# Growth rate of GaN under amide dimer loss: from linear to square root

## Problem

GaN is grown from trimethylgallium (TMGa) and ammonia in a perfectly stirred reactor at steady state. Find how the growth rate follows a rising TMGa flow.

**Chemistry.** At the inlet, all TMGa turns at once into the amide monomer:

$$\mathrm{Ga(CH_3)_3 + NH_3 \rightarrow (CH_3)_2GaNH_2 + CH_4}.$$

The monomer is taken up by the film, leaves with the gas, or dimerises irreversibly. Dimers do not contribute to growth. Each monomer taken up puts one Ga atom into the film.

**Operating data.**

- Pressure $p$ = 20000 Pa and gas temperature $T$ = 1000 K
- Growth area $A$ = 100 cm² and reactor height $H$ = 1 cm, so the volume is $V = AH$
- Total molar flow $F_\mathrm{tot}$ = 0.02 mol/s, held fixed
- TMGa flows $F$ = 0.5, 2.0, 8.0, 32.0 and 128.0 µmol/s

**Model parameters.**

- Assumed surface uptake rate $k_s$ = 40 s⁻¹
- Assumed dimerisation constant $k_d$ = 10⁻¹³ cm³/s
- Assumed Ga density of the film $n_f$ = 4 × 10²² cm⁻³

**Conventions.** Concentrations are molecules per volume at $p$ and $T$. Dimerisation events occur at the rate $k_d c^2$ per volume, and each removes two monomers. The gas is ideal, and the inlet and outlet volume flows are both $Q$.

**Wanted.**

1. The growth rate $G$ and its local exponent $m = d\ln G/d\ln F$ at each flow.
2. The flow at which the linear and square-root laws cross.
3. The TMGa flow for $G$ = 5 nm/s.

## Solution

### Result

With feed concentration $c_0$, residence time $t$ and $b = 1 + k_s t$, the monomer concentration and growth rate are

$$c = \frac{\sqrt{b^2 + 8k_d t c_0} - b}{4k_d t}, \qquad G = \frac{k_s H}{n_f}\,c .$$

The growth rate is linear in $c_0$ at low feed and proportional to $\sqrt{c_0}$ at high feed. It has no upper plateau in this model.

| $F$ (µmol/s) | $c$ (cm⁻³) | $G$ (nm/s) | $m$ |
|---|---|---|---|
| 0.5 | 2.36 × 10¹³ | 0.236 | 0.964 |
| 2.0 | 8.58 × 10¹³ | 0.858 | 0.891 |
| 8.0 | 2.72 × 10¹⁴ | 2.72 | 0.766 |
| 32.0 | 7.21 × 10¹⁴ | 7.21 | 0.650 |
| 128.0 | 1.68 × 10¹⁵ | 16.8 | 0.577 |

The two limiting laws cross at $F_\times$ = 12.6 µmol/s. The target growth rate needs $F$ = 18.5 µmol/s. These values belong to the model with its assumed parameters.

Compared with the linear and square-root laws, the full growth rate lies below both at every TMGa flow and approaches the first at low flow and the second at high flow. The gap to the lower of the two laws is widest at $F_\times$, where $G$ is 0.62 of their common value. The curves hold for $p$ = 20000 Pa, $T$ = 1000 K, $F_\mathrm{tot}$ = 0.02 mol/s, $k_s$ = 40 s⁻¹ and $k_d$ = 10⁻¹³ cm³/s, with the reactor dimensions and $n_f$ also fixed at the values of the problem.

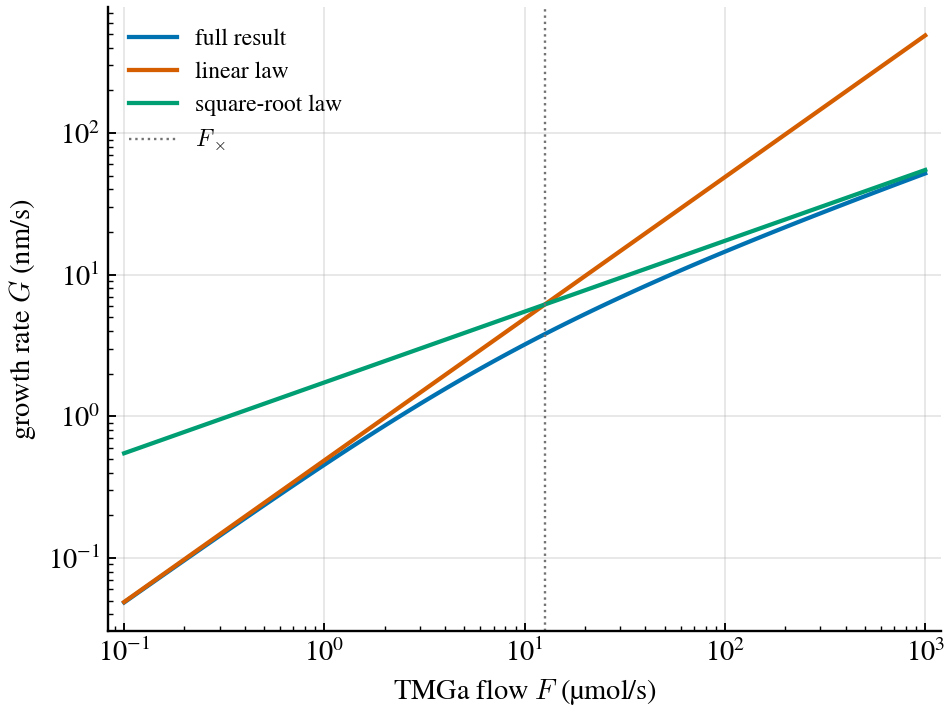

### Derivation

**Monomer balance.** Per unit volume, net inflow equals surface uptake plus dimer loss:

$$\frac{c_0 - c}{t} = k_s c + 2k_d c^2 .$$

Multiplying by $t$ and collecting terms gives

$$2k_d t\,c^2 + b\,c - c_0 = 0 .$$

The product of the roots is $-c_0/(2k_d t) < 0$, so one root is positive. It is the stated $c$.

**Growth rate.** The film receives $k_s c V$ Ga atoms per unit time. Spread over the area $A$ at density $n_f$, they give $G = k_s c V/(A n_f) = k_s H c/n_f$.

**Limits.** Multiplying numerator and denominator by the conjugate sum gives

$$c = \frac{2c_0}{b + \sqrt{b^2 + 8k_d t c_0}} .$$

Hence

$$c \to \frac{c_0}{b}\quad (8k_d t c_0 \ll b^2), \qquad c \to \sqrt{\frac{c_0}{2k_d t}}\quad (8k_d t c_0 \gg b^2).$$

Equating these two laws gives their crossing at $c_{0\times} = b^2/(2k_d t)$.

**Local exponent.** Put $s = \sqrt{1 + 8k_d t c_0/b^2}$. Then $c \propto s - 1$ and $c_0 \propto s^2 - 1$, with constant factors. At fixed $Q$, $c_0 \propto F$, so

$$m = \frac{1}{s-1}\cdot\frac{s^2-1}{2s} = \frac12 + \frac{1}{2s}.$$

The exponent falls from 1 towards 1/2 as the feed rises.

### Evaluation

**Flow and residence time.** The ideal gas law gives

$Q = F_\mathrm{tot}RT/p$ = 8310 cm³/s,

$t = V/Q$ = 0.0120 s,

$b = 1 + k_s t$ = 1.48.

**One row in full.** For $F$ = 32.0 µmol/s, with the Avogadro constant $N_A$,

$c_0 = FN_A/Q$ = 2.32 × 10¹⁵ cm⁻³,

$8k_d t c_0$ = 22.3 (dimensionless).

The root is $c$ = 7.21 × 10¹⁴ cm⁻³. Multiplication by $k_s H/n_f$ = 1.00 × 10⁻²¹ cm⁴/s gives $G$ = 7.21 nm/s. The other rows follow in the same way.

**Crossing.** The feed $c_{0\times}$ = 9.12 × 10¹⁴ cm⁻³ corresponds to $F_\times = c_{0\times}Q/N_A$ = 12.6 µmol/s.

**Target flow.** The required monomer concentration is

$c = Gn_f/(k_s H)$ = 5.00 × 10¹⁴ cm⁻³.

The balance then gives the feed directly, without a root:

$$F = \frac{Q}{N_A}\left(b\,c + 2k_d t\,c^2\right).$$

The first term contributes 10.2 µmol/s, which is the flow needed without dimerisation. The second contributes 8.30 µmol/s, which replaces the gallium lost in dimers. Their sum is 18.5 µmol/s.